# Collector capacitance spread along the base: which RC product sets $f_{\max}$

**Conventions.** Small signals vary as $e^{j\omega t}$, the emitter is grounded, port 1 is the base terminal and port 2 the collector, and port currents count positive into the device. With $G_{mn}=\mathrm{Re}\,Y_{mn}$, Mason's unilateral gain is

$$U=\frac{|Y_{21}-Y_{12}|^2}{4\,(G_{11}G_{22}-G_{12}G_{21})}.$$

**Model.** The voltage $v_0$ at one intrinsic base node drives the collector current $g_m v_0$. Operation well above the beta cutoff is represented by a purely capacitive base–emitter branch $C_\pi$, which holds both junction and diffusion charge. Resistors connect the base terminal to the internal base nodes. Emitter resistance, collector resistance and output conductance are set to zero.

Both $f_T$ and $f_{\max}$ are extrapolated: $f_T$ from the $1/f$ law of the short-circuit current gain, $f_{\max}$ from the $1/f^2$ law of $U$, each taken at leading order in $\omega$ times the RC products of the network.

## Problem 1: one resistor, one capacitor

A resistance $R_b$ leads from the terminal to the intrinsic base, and all collector capacitance $C_c$ sits at the intrinsic base. Find $U$ and $f_{\max}$.

### Solution

Let $C_t=C_\pi+C_c$ and $q=1+j\omega R_bC_t$. Adding $R_b$ in series with the base of the intrinsic device gives

$$Y_{11}=\frac{j\omega C_t}{q},\quad Y_{12}=-\frac{j\omega C_c}{q},\quad Y_{21}=\frac{g_m-j\omega C_c}{q},$$

$$Y_{22}=\frac{j\omega C_c\,[1+R_b(g_m+j\omega C_\pi)]}{q}.$$

The real parts are

$$G_{11}=\frac{\omega^2R_bC_t^2}{|q|^2},\qquad G_{12}=-\frac{\omega^2R_bC_cC_t}{|q|^2},$$

$$G_{21}=\frac{g_m-\omega^2R_bC_cC_t}{|q|^2},\qquad G_{22}=\frac{\omega^2R_bC_c\,(C_c+g_mR_bC_t)}{|q|^2}.$$

In $G_{11}G_{22}-G_{12}G_{21}$ the terms without $g_m$ cancel. The rest is

$$\frac{\omega^2R_bC_cC_t\,g_m(1+\omega^2R_b^2C_t^2)}{|q|^4}=\frac{\omega^2R_bC_cC_t\,g_m}{|q|^2}.$$

Since $|Y_{21}-Y_{12}|^2=g_m^2/|q|^2$,

$$U=\frac{g_m}{4\omega^2R_bC_cC_t}.$$

With a shorted output the current gain tends to $g_m/(j\omega C_t)$, so $2\pi f_T=g_m/C_t$. Setting $U=1$ gives

$$f_{\max}=\sqrt{\frac{f_T}{8\pi R_bC_c}}.$$

The factor $|q|^2$ has dropped out, so in this one-capacitor model $U$ follows $1/f^2$ at every frequency.

## Problem 2: any resistor network

Now capacitances $C_k$ connect internal base nodes $k=0,1,2,\dots$ to the collector, where node 0 is the intrinsic base. Every node has a resistive path to the base terminal. Find the RC product that replaces $R_bC_c$.

### Solution

Ground the base terminal and inject a current into node $l$. The voltage at node $k$ per unit current is the transfer resistance $R_{kl}$, and reciprocity gives $R_{kl}=R_{lk}$. Let $c_k$ be the total capacitance at node $k$: $c_0=C_0+C_\pi$, and $c_k=C_k$ otherwise.

For port voltages $V_1$ and $V_2$, the capacitors inject $J_l=j\omega(C_lV_2-c_lv_l)$ into the nodes, so

$$v_k=V_1+\sum_l R_{kl}J_l,\qquad I_1=j\omega\sum_k c_kv_k-j\omega V_2\sum_kC_k.$$

**Drive at the base** ($V_2=0$). To lowest order $v_k=V_1$. Hence $Y_{21}=g_m+O(\omega)$ and $G_{11}=O(\omega^2)$.

**Drive at the collector** ($V_1=0$). To lowest order $v_k=j\omega V_2\sum_lR_{kl}C_l$. Inserting this in $I_1$ gives

$$G_{12}=-\omega^2\sum_{k,l}c_kR_{kl}C_l+O(\omega^4),\qquad G_{22}=O(\omega^2).$$

The product $G_{11}G_{22}$ is of order $\omega^4$, while $-G_{12}G_{21}$ is of order $\omega^2$ and sets the denominator of $U$:

$$U\to\frac{g_m}{4\omega^2\sum_{k,l}c_kR_{kl}C_l}.$$

Let $C_T=C_\pi+\sum_kC_k$. The shorted-output current gain gives $2\pi f_T=g_m/C_T$, and therefore

$$f_{\max}=\sqrt{\frac{f_T}{8\pi\tau_w}},\qquad \tau_w=\frac{1}{C_T}\sum_{k,l}c_kR_{kl}C_l.$$

The time $\tau_w$ weights each receiving node by its share of the total capacitance. In the limit where $C_\pi$ is much larger than the summed collector capacitance, the weight gathers at node 0:

$$\boxed{\,f_{\max}=\sqrt{\frac{f_T}{8\pi\tau_{cb}}},\qquad \tau_{cb}=\sum_kC_kR_k,\qquad R_k=R_{0k}\,}$$

So $R_k$ is the voltage at the intrinsic base per unit current injected at the node of $C_k$, with the base terminal grounded.

## Problem 3: the two-part model

A resistance $R_{bx}$ leads from the terminal to an extrinsic node that carries $C_{cx}$. A resistance $R_{bi}$ leads on to the intrinsic base, which carries $C_{ci}$. Find $\tau_{cb}$, and find $\tau_w$ for finite $C_\pi$.

### Solution

Current injected at the intrinsic base returns through both resistors, so its transfer resistance is $R_{bi}+R_{bx}$. Current injected at the extrinsic node returns through $R_{bx}$. No current flows in $R_{bi}$, so the intrinsic base takes the voltage of the extrinsic node, and the transfer resistance is $R_{bx}$. Thus

$$\tau_{cb}=C_{ci}(R_{bi}+R_{bx})+C_{cx}R_{bx}.$$

The double sum of Problem 2, with the same resistances, gives

$$\tau_w=R_{bx}(C_{ci}+C_{cx})+R_{bi}C_{ci}\left(1-\frac{C_{cx}}{C_T}\right).$$

The two times differ by $R_{bi}C_{ci}C_{cx}/C_T$, which vanishes as $C_\pi\to\infty$.

## Problem 4: capacitance under a wide base contact

Two equal base contacts flank an emitter of length $L_E$. Each has width $W$, and the base layer and collector continue beneath it. The base has sheet resistance $R_s$, the contact has specific resistivity $\rho_c$, and the collector has capacitance $\kappa$ per area. Find what the capacitance under the contacts adds to $\tau_{cb}$.

### Solution

By symmetry the two contacts act as one strip of length $\ell=2L_E$. Let $x$ run from the inner edge ($x=0$, facing the emitter) to the outer edge ($x=W$). The metal is the grounded base terminal.

Inject a current $I$ at the intrinsic base. It enters the strip at $x=0$ and leaks upward into the metal:

$$\frac{d^2v}{dx^2}=\frac{v}{L_T^2},\qquad L_T=\sqrt{\rho_c/R_s},\qquad -\frac{\ell}{R_s}v'(0)=I,\qquad v'(W)=0.$$

The solution, divided by $I$, is the transfer resistance between the intrinsic base and position $x$:

$$r(x)=\frac{R_sL_T}{\ell}\,\frac{\cosh[(W-x)/L_T]}{\sinh(W/L_T)}.$$

By reciprocity the same $r(x)$ applies to current injected at $x$ and voltage read at the intrinsic base. The sum over capacitors becomes an integral:

$$\int_0^W\kappa\ell\,r(x)\,dx=\kappa R_sL_T^2=\kappa\rho_c.$$

**The contribution $\kappa\rho_c$ depends on neither the contact width nor the sheet resistance.** A displacement current of uniform density $J$ under the contact passes straight up into the metal and raises the base beneath it by $J\rho_c$ everywhere, so no lateral current flows.

Compare this with placing the whole capacitance $C_{cx}=\kappa\ell W$ at the inner edge, as in the two-part model. There the resistance is

$$R_{bx}=r(0)=\frac{R_sL_T}{\ell}\coth\frac{W}{L_T},$$

and the contribution becomes

$$C_{cx}R_{bx}=\kappa\rho_c\,\frac{W}{L_T}\coth\frac{W}{L_T}.$$

Because $r(x)$ falls with $x$, this lumped value is an upper bound.

## Problem 5: a triple-mesa InP HBT

In this model transistor both base contacts lie on the base–collector mesa, so the collector extends beneath them. The collector is fully depleted InP and acts as a parallel plate. The contacts begin at the emitter edge.

| Given quantity | Value |
|---|---|
| Temperature $T$ | 300 K |
| Collector current $I_C$ | 10 mA |
| Emitter length $L_E$ | 5 µm |
| Emitter width $W_E$ | 0.25 µm |
| Width $W$ of each base contact | 1 µm |
| Collector thickness $T_C$ | 150 nm |

The assumed parameters are $R_s=$ 1000 Ω per square, $\rho_c=$ 10 Ω µm² and a charging time $C_\pi/g_m=$ 0.4 ps. The static dielectric constant of InP is 12.34 at 300 K (compiled value, Rakita 2019).

Find $f_T$, $\tau_{cb}$ and $f_{\max}$. Then find the effect of lumping the contact capacitance and of doubling $W$.

### Solution

**Capacitances.** The capacitance per area is $\kappa=\varepsilon_r\varepsilon_0/T_C$. Under the emitter, $C_{ci}=\kappa L_EW_E=$ 0.911 fF. Under the contacts, $C_{cx}=2\kappa L_EW=$ 7.28 fF.

**Cutoff frequency.** The ideal exponential law for the collector current gives $g_m=qI_C/(k_BT)=$ 0.387 S. Hence $C_\pi=$ 155 fF, and with $C_T=C_\pi+C_{ci}+C_{cx}$,

$$f_T=\frac{g_m}{2\pi C_T},$$

which is 378 GHz.

**Resistances.** The transfer length is $L_T=$ 0.100 µm, so each contact is 10 transfer lengths wide, and $R_{bx}=$ 10.0 Ω.

The base under the emitter is lumped into the resistor that dissipates the same power. For uniform base-current injection fed equally from both sides, the lateral current at distance $y$ from the centre is $Iy/W_E$. Then

$$R_{bi}=\frac{R_s}{L_E}\int_{-W_E/2}^{W_E/2}\frac{y^2}{W_E^2}\,dy=\frac{R_sW_E}{12L_E},$$

which is 4.17 Ω.

**Effective RC product.** The part under the emitter and the part under the contacts add:

$$\tau_{cb}=C_{ci}(R_{bi}+R_{bx})+\kappa\rho_c.$$

The first term is 12.9 fs and the second 7.28 fs. The lumped treatment replaces $\kappa\rho_c$ by $C_{cx}R_{bx}$.

| Treatment of the contact capacitance | $\tau_{cb}$ (fs) | $f_{\max}$ (GHz) |
|---|---|---|
| Distributed under the contacts | 20.2 | 863 |
| Lumped at the inner edge | 85.7 | 419 |

**Finite $C_\pi$.** The weighted time $\tau_w$ of Problem 2 tests the limit of large $C_\pi$. Injecting $\kappa$ per area under the contacts raises every node by $\kappa\rho_c$. Injecting $C_{ci}$ at the intrinsic base produces $C_{ci}r(x)$ under the contacts and $C_{ci}(R_{bi}+R_{bx})$ at the intrinsic base. Weighting by the node capacitances gives

$$\tau_w=\kappa\rho_c\left(1+\frac{C_{ci}}{C_T}\right)+C_{ci}(R_{bi}+R_{bx})\left(1-\frac{C_{cx}}{C_T}\right).$$

This is 19.6 fs and yields $f_{\max}=$ 875 GHz, a difference of 1.4 % from the distributed result above.

**Doubling the contact width.** The term $\kappa\rho_c$ stays the same, while $C_{cx}$ doubles and enters $C_T$. The cutoff frequency $f_T$ drops to 362 GHz, and $f_{\max}$ computed with $\tau_{cb}$ drops to 844 GHz. In this model the extra width lowers $f_{\max}$ through $f_T$, since the contact capacitance's share of $\tau_{cb}$ is fixed at $\kappa\rho_c$.

Contact width $W$ is varied in the plot of $f_{\max}$ for the distributed and the lumped contact capacitance, with all other given and assumed quantities of the transistor held at the values above. The two treatments nearly agree for the narrowest contacts, and both curves first rise as $R_{bx}$ falls. Beyond its maximum the distributed result declines only slowly, whereas the lumped one drops steeply because $C_{cx}R_{bx}$ keeps growing with $W$.

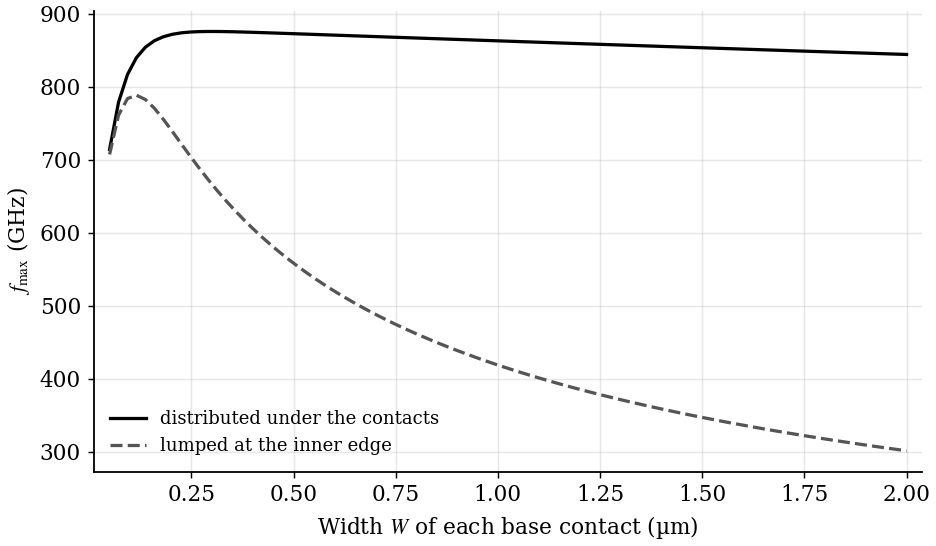

